Intrinsic coercive field of a second-order Landau ferroelectric

Premises and conventions

SI units. A ferroelectric layer of thickness d lies between two electrodes at fixed temperature. The layer normal is z. Field E and polarisation P count positive along +z.

(i) P points along z and has the same value throughout the layer at every instant. Reversal is uniform: no domains, no walls.

(ii) The electrodes screen the polarisation charge completely and hold the field at E = V/d, with V the applied voltage.

(iii) The displacement is D = ε₀ε_b E + P. Here P is the order parameter and ε_b a constant background permittivity. The background adds −ε₀ε_b E²/2 to the free energy density. This term is independent of P and is dropped.

(iv) The free energy per volume is a quartic polynomial,

G = −(a/2)P² + (b/4)P⁴ − EP,  a > 0, b > 0.  (1)

(v) There are no fluctuations. P moves downhill in G and stays in a local minimum as long as that minimum exists.

Definition: the intrinsic coercive field Ec is the magnitude of the opposing field at which the occupied minimum disappears. A prime denotes ∂/∂P at fixed E.

Problem 1. The polar state

Find the equation of state, the spontaneous polarisation Ps, the depth of the wells and the zero-field susceptibility χ of the polar state. Express a and b through Ps and χ.

Solution. Stationary states obey G′ = 0:

E = −aP + bP³.  (2)

The curvature of G equals the slope of this curve:

G″ = −a + 3bP² = dE/dP.  (3)

A stationary state is a local minimum where G″ > 0 and a local maximum where G″ < 0.

At E = 0, (2) has three roots. The root P = 0 has G″ = −a and is a maximum. The other two are P = ±Ps, with

Ps = √(a/b).  (4)

Both have G″ = −a + 3a = 2a and are minima. They lie at G = −a²/(4b) = −a Ps²/4, so each well is a Ps²/4 deep. At fixed b, Ps goes continuously to zero as a → 0. This is the meaning of "second order".

Define χ = (1/ε₀) dP/dE at E = 0, P = ±Ps. From (3),

χ = 1/(2ε₀a).  (5)

By (iii) the small-signal relative permittivity is ε_r = (1/ε₀) dD/dE = ε_b + χ. Thus χ is the order-parameter part of the response, without the background.

Inverting (4) and (5):

a = 1/(2ε₀χ),  b = 1/(2ε₀χ Ps²).

The two zero-field quantities Ps and χ fix the whole function (1).

Problem 2. The limit of stability

The layer starts at P = −Ps and E rises slowly from zero. Find the field at which the negative state is lost, first in terms of a and b, then in terms of Ps and χ.

Solution. From (1), G(−P) − G(P) = 2EP. For E > 0 every negative P therefore lies higher than its mirror image, and the negative well is metastable. By (v) the layer stays in it nevertheless. The criterion for reversal is loss of curvature.

By (3) and (4), G″ = a(3P²/Ps² − 1). The curve (2) splits into three branches:

P < −Ps/√3: G″ > 0, negative branch, minima;
|P| < Ps/√3: G″ < 0, middle branch, maxima;
P > Ps/√3: G″ > 0, positive branch, minima.

On the negative branch dE/dP > 0, so P rises with E. The branch ends at the spinodal point P = −Ps/√3. There E(P) takes its largest value for negative P. Insert this point in (2) and use b Ps² = a:

Ec = a Ps/√3 − b Ps³/(3√3) = (a Ps/√3)(1 − 1/3) = 2a Ps/(3√3).

For E > Ec, (2) has no root with P < 0. The negative minimum has merged with the maximum and both have vanished. Substituting (4) for Ps, or (5) for a, gives the two forms

Ec = 2a^(3/2)/(3√(3b)) = Ps/(3√3 ε₀χ).  (6)

G is unchanged under (P, E) → (−P, −E), so the positive state is lost at −Ec. Equation (6) holds under premises (i) to (v).

Consequences:

• The tangent to the negative branch at zero field, P = −Ps + ε₀χE, reaches P = 0 at the field Ps/(ε₀χ). The branch itself ends at the fraction 1/(3√3) = 0.192 of that field.

• Just before reversal, |P| still has the fraction 1/√3 = 0.577 of its zero-field value.

• At fixed b, Ps ∝ a^(1/2), χ ∝ 1/a and Ec ∝ a^(3/2). Equivalently, Ec = 2b Ps³/(3√3).

Problem 3. The jump and the loop

Put the model in reduced form. Find the state reached at E = Ec and the energy dissipated per volume in one slow cycle whose amplitude exceeds Ec.

Solution. Define

p = P/Ps,  e = E/(a Ps),  g = G/(a Ps²).

Then (1), (2) and (6) become

g = −p²/2 + p⁴/4 − ep,  e = p³ − p,  e_c = 2/(3√3).  (7)

No parameter remains, so all pairs a, b > 0 give the same loop in reduced variables.

At e = e_c the spinodal point is a double root of the cubic. The cubic has no p² term, so its three roots sum to zero and the third is 2/√3:

p³ − p − e_c = (p + 1/√3)²(p − 2/√3).  (8)

P jumps from −Ps/√3 to +2Ps/√3, a step of √3 Ps. It changes sign within this jump, so Ec is also the field at which the loop crosses P = 0. The loop crosses E = 0 at ±Ps: the remanent polarisation equals the spontaneous one.

The negative branch steepens as the rising field approaches Ec, ends at −Ps/√3 and gives way to a jump to +2Ps/√3; the falling field repeats this with opposite signs at −Ec. The plot shows the occupied minimum from (7) over one slow cycle, as P/Ps against E/Ec, and is the same for all a, b > 0.

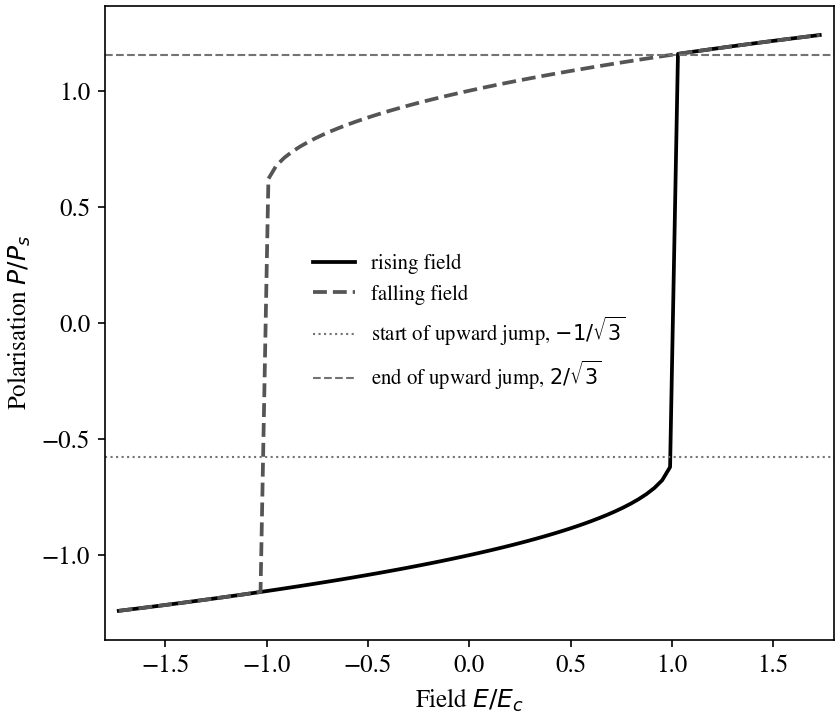

Free energy at the two ends of the jump, both at e = e_c:

before: g = −1/6 + 1/36 + 2/9 = 1/12;
after: g = −2/3 + 4/9 − 4/9 = −2/3.

The jump lowers g by 3/4.

The work per volume in a cycle is W = ∮E dD = ∮E dP, since the background part of D is a single-valued function of E. Write G = F − EP, with F the part that depends on P alone. Along a stable branch E dP = dF. Across a jump at constant field E ΔP = ΔF − ΔG. The changes of F sum to zero around the cycle, which leaves −ΔG from each of the two jumps:

W = (3/2) a Ps² = (9√3/4) Ec Ps.  (9)

This is the fraction 0.974 of the area 4 Ec Ps of a rectangular loop with the same Ec and Ps.

Problem 4. The barrier below Ec

For 0 ≤ E ≤ Ec, find the barrier per volume that holds the layer in the negative well. Show how it vanishes at Ec.

Solution. Set E/Ec = cos φ, with 0 ≤ φ ≤ π/2, and p = (2/√3) cos θ. The identity cos 3θ = 4cos³θ − 3cos θ gives p³ − p = e_c cos 3θ. The equation of state becomes cos 3θ = cos φ, with three solutions:

θ = φ/3: positive minimum, 1 ≤ p ≤ 2/√3;
θ = 2π/3 − φ/3: maximum, −1/√3 ≤ p ≤ 0;
θ = 2π/3 + φ/3: negative minimum, −1 ≤ p ≤ −1/√3.

The last two merge at φ = 0.

At a stationary point e can be replaced by p³ − p in (7):

g = p²/2 − 3p⁴/4 = −1/6 − (1/3) cos 2θ − (1/6) cos 4θ.

Subtract the value at the negative minimum from the value at the maximum. With cos(A − B) − cos(A + B) = 2 sin A sin B,

Δg = (1/√3) sin(2φ/3) − (1/(2√3)) sin(4φ/3).

Use the double-angle formula on the second term and restore units:

ΔG_b = (a Ps²/√3) sin(2φ/3) [1 − cos(2φ/3)].  (10)

At E = 0, φ = π/2 and ΔG_b = a Ps²/4, the well depth of Problem 1. At E = Ec/2 the barrier retains the fraction 0.347 of this value.

Near threshold put η = 1 − E/Ec. As η → 0, φ² → 2η and the product of the two trigonometric factors in (10) tends to (2φ/3)³/2. To leading order,

ΔG_b ≈ (8√6/81) a Ps² η^(3/2).  (11)

The barrier is positive for every field below Ec and reaches zero at Ec. Vanishing barrier and vanishing curvature give the same threshold.

Problem 5. Reversal after a field step

Give premise (v) a definite form, the Landau–Khalatnikov equation ρ dP/dt = −G′ with a constant ρ > 0. At t = 0 a field E > 0 is switched on, with P = −Ps. Show that reversal requires E > Ec. Find the time t_sw at which P passes zero, and its behaviour near threshold.

Solution. At constant field dG/dt = −(G′)²/ρ ≤ 0, so the motion is downhill, as (v) demands. In reduced variables,

τ dp/dt = e − (p³ − p),  τ = ρ/a.

On −1 ≤ p ≤ 0 the function p³ − p rises from zero to e_c and falls back to zero.

For e ≤ e_c the right side has a zero in this interval. The solution of this first-order equation cannot cross a fixed point. So p tends to the first zero, which lies on the negative branch or at its end, and there is no reversal.

For e > e_c the right side is positive on the whole interval. Separate the variables:

t_sw = τ ∫ dp/(e + p − p³), from p = −1 to 0.  (12)

Near threshold put ζ = E/Ec − 1 and x = p + 1/√3. By (8) the denominator is ζe_c + x²(√3 − x). Define w = √(2ζ)/3, so that ζe_c = √3 w², and substitute x = wy:

t_sw/τ = (1/(√3 w)) ∫ dy/[1 + y²(1 − wy/√3)].

As ζ → 0 the limits go to ±∞ and the integrand tends to 1/(1 + y²). On the range of integration wy ≤ 1/√3, so the integrand is bounded by 1/(1 + 2y²/3). By dominated convergence the integral tends to π. To leading order,

t_sw ≈ πτ √(3/(2ζ)).  (13)

Values of t_sw/τ:

E/Ec | integral (12) | leading order (13)
1.001 | 120 | 122
1.01 | 36.4 | 38.5
1.1 | 10.0 | 12.2

The switching time diverges as (E − Ec)^(−1/2). The coefficient ρ sets the time scale and does not enter the threshold.

Problem 6. Renormalisation by a substrate

A crystal has a cubic nonpolar reference state of lattice constant ℓ₀, with axes along x, y, z. Free of stress, it has a free energy of the form (1) with coefficients a₀ and b₀, of either sign for now. Electrostriction gives it the spontaneous strains Q₁₂P² along x and y and Q₁₁P² along z.

A film of this crystal is coherent with a rigid substrate of square lattice constant ℓ_s, which imposes the strain

u = (ℓ_s − ℓ₀)/ℓ₀

along x and y. The top face is free of stress. Take linear elasticity with constant cubic stiffnesses C₁₁ and C₁₂, no shear, and mechanical equilibrium at every instant. Show that the film obeys (1), and find a, b and Ec.

Solution. Let ξx, ξy, ξz be the elastic strains, that is, total minus spontaneous strain. The elastic energy per volume is

f = (C₁₁/2)(ξx² + ξy² + ξz²) + C₁₂(ξx ξy + ξy ξz + ξz ξx).

The substrate fixes ξx = ξy = ξ = u − Q₁₂P². The free top face requires ∂f/∂ξz = C₁₁ξz + 2C₁₂ξ = 0, so ξz = −2C₁₂ξ/C₁₁. Inserting this,

f = M(u − Q₁₂P²)²,  M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.  (14)

The biaxial modulus factorises as M = (C₁₁ − C₁₂)(C₁₁ + 2C₁₂)/C₁₁. It is positive for an elastically stable crystal, which has C₁₁ > C₁₂ and C₁₁ + 2C₁₂ > 0.

Add f to the stress-free energy and expand:

G = −(a₀/2 + 2MQ₁₂u)P² + (b₀/4 + MQ₁₂²)P⁴ − EP + Mu².

The last term is independent of P and is dropped. Comparison with (1) gives the renormalised coefficients

a = a₀ + 4MQ₁₂u,  b = b₀ + 4MQ₁₂².  (15)

Misfit shifts a linearly. Clamping raises b by an amount independent of the misfit. The film is of second order whenever b₀ > −4MQ₁₂², a range that includes negative b₀.

Where a > 0 and b > 0, Problems 1 to 5 apply unchanged, and (6) reads

Ec = 2(a₀ + 4MQ₁₂u)^(3/2)/(3√(3(b₀ + 4MQ₁₂²))).  (16)

Its sensitivity to misfit is

d ln Ec/du = 6MQ₁₂/a.  (17)

For Q₁₂ < 0, compression (u < 0) raises a, Ps and Ec and lowers χ.

Problem 7. A quartic model for PbTiO₃

Compiled lattice constants of tetragonal PbTiO₃ at 300 K (listed by Wikipedia) are ℓ_a = 3.904 Å across the tetragonal axis and ℓ_c = 4.152 Å along it. Describe the stress-free crystal by the model of Problem 6, polarised along that axis, with these assumed parameters:

a₀ = 3.0 × 10⁸ V m/C;
Q₁₁ = 0.09 m⁴/C² and Q₁₂ = −0.025 m⁴/C²;
C₁₁ = 180 GPa and C₁₂ = 80 GPa.

Fix ℓ₀, the stress-free polarisation P₀ and b₀ so that the model reproduces both lattice constants. Find its stress-free susceptibility χ₀ and coercive field Ec₀. All results from here on rest on the assumed parameters and belong to the model, not to the material.

Solution. Without stress the total strain is the spontaneous strain:

ℓ_a = ℓ₀(1 + Q₁₂P₀²),  ℓ_c = ℓ₀(1 + Q₁₁P₀²).

The combination Q₁₁ℓ_a − Q₁₂ℓ_c eliminates P₀ and equals (Q₁₁ − Q₁₂)ℓ₀. The difference ℓ_c − ℓ_a equals (Q₁₁ − Q₁₂)ℓ₀P₀². Hence

ℓ₀ = (Q₁₁ℓ_a − Q₁₂ℓ_c)/(Q₁₁ − Q₁₂) = 3.958 Å,

P₀ = √[(ℓ_c − ℓ_a)/(Q₁₁ℓ_a − Q₁₂ℓ_c)] = 0.738 C/m².

Equation (4) for the free crystal gives

b₀ = a₀/P₀² = 5.51 × 10⁸ V m⁵/C³.

Both coefficients are positive, so (5) and (6) apply:

χ₀ = 188,  Ec₀ = 0.852 MV/cm.

Problem 8. The strained PbTiO₃ film

A film of the model crystal of Problem 7, d = 10 nm thick, is coherent with a substrate of ℓ_s = 3.88 Å at 300 K. Premises (i) to (v) and the mechanical conditions of Problem 6 hold. Assume ρ = 0.01 Ω m. Assume also that ε_b equals the mean high-frequency dielectric constant of PbTiO₃, 6.25 (compiled value, He 2017, temperature not stated).

(a) Find a, b, Ps, χ, Ec and the coercive voltage.
(b) Find the jump and the loss per cycle.
(c) Starting from −Ps, find the response to steps of 1.5 V and 2.5 V.
(d) Separate the effect of clamping on Ec from that of compression.

Solution.

(a) The misfit is u = −1.97 %, a compression. From (14), M = 189 GPa. From (15),

a = 6.72 × 10⁸ V m/C,  b = 1.02 × 10⁹ V m⁵/C³.

Both are positive, so the film is a polar second-order system. From (4) and (5),

Ps = 0.810 C/m²,  χ = 84.1.

Either form of (6) gives

Ec = 2.10 MV/cm,  Vc = Ec d = 2.10 V.

The small-signal permittivity is ε_r = ε_b + χ = 90.3. To obtain Ec from Ps and ε_r, subtract ε_b first. Putting ε_r in place of χ in (6) would give a field too low by the fraction ε_b/ε_r = 6.92 %.

(b) At Vc the polarisation jumps from −0.468 C/m² to 0.936 C/m². By (9) a slow cycle dissipates W = 662 MJ/m³.

(c) The step of 1.5 V gives E/Ec = 0.716, below threshold. By (10) the barrier drops from its zero-field value of 110 MJ/m³ to 16.3 MJ/m³. The film stays on the negative branch and returns to −Ps when the voltage is removed.

The step of 2.5 V gives E/Ec = 1.19, above threshold. With τ = ρ/a = 14.9 ps, the integral (12) gives t_sw = 99.1 ps. The film goes on to the positive branch and relaxes to +Ps when the voltage is removed.

(d) Consider first a matched substrate, ℓ_s = ℓ_a. Then u = Q₁₂P₀². With a₀ = b₀P₀², (15) gives

a = (b₀ + 4MQ₁₂²)P₀² = bP₀².

So Ps = P₀, and at zero field the film carries no stress. The elastic energy (14) is now MQ₁₂²(P₀² − P²)². It vanishes in both wells and is positive between them, so it raises the barrier without moving the minima. At equal Ps, (6) gives

Ec/Ec₀ = χ₀/χ = b/b₀ = 1.86.

This factor is the effect of clamping alone.

Changing the substrate leaves b fixed, so from there on Ec ∝ Ps³ (Problem 2). For any ℓ_s with a > 0,

Ec/Ec₀ = (b/b₀)(Ps/P₀)³.  (18)

Values from (4), (5), (15) and (16); the second row is the matched substrate:

ℓ_s (Å) | u (%) | Ps (C/m²) | χ | Ec (MV/cm)
3.93 | −0.705 | 0.651 | 130 | 1.09
3.904 | −1.36 | 0.738 | 101 | 1.58
3.88 | −1.97 | 0.810 | 84.1 | 2.10
3.86 | −2.47 | 0.866 | 73.6 | 2.56

Ec rises with compression. At ℓ_s = 3.88 Å, (17) gives d ln Ec/du = −42.2.

On this substrate, clamping contributes the factor 1.86 to (18) and compression beyond the matched state the factor 1.32. Together they raise the intrinsic coercive field of the model from 0.852 MV/cm in the free crystal to 2.10 MV/cm in the strained film.